In a ternary diffusion couple with a constant diffusion matrix, the composition change splits into a fast and a slow part, with eigenvalues $D_f>D_s$. Each part fades with distance from the joint. The map gives their remaining fractions, relative to the joint, at $z=x/(2\sqrt{D_ft})$ for distance $x$ and time $t$. The black dots follow one model alloy outward.

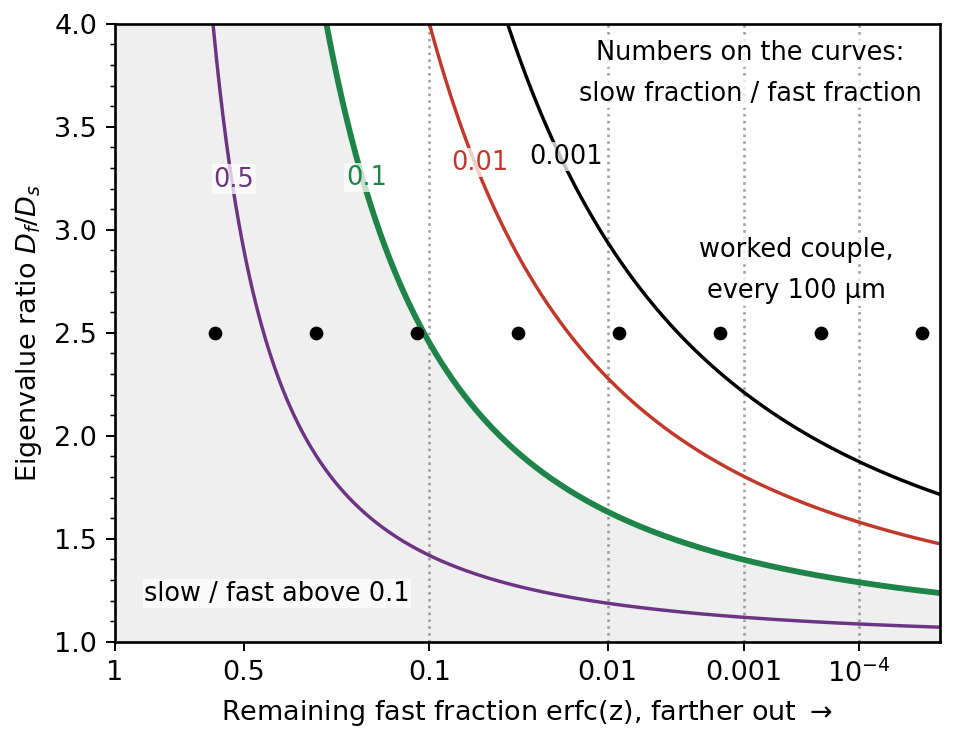

In another couple, the slow part contributes ten times as much as the fast part to the change in species 1 at the joint. What is the smallest $D_f/D_s$ for which it contributes at most one tenth as much where 1% of the fast part remains?

A. 1.2  
B. 1.6  
C. 2.3  
D. 2.9

**Answer: C.** The ratio of contributions must fall from 10 to 0.1, so the ratio of remaining fractions must be 0.01. The red curve meets the 0.01 vertical at the required eigenvalue ratio. Both parts are small there, but it is their ratio that turns the diffusion path towards the fast eigenvector.

- **A** lies on the purple curve: the slow contribution is still five times the fast one.
- **B** lies on the green curve, which ignores the tenfold start: the contributions are only equal.
- **D** lies on the black curve: it meets the condition with a factor of ten to spare, so it isn't the smallest.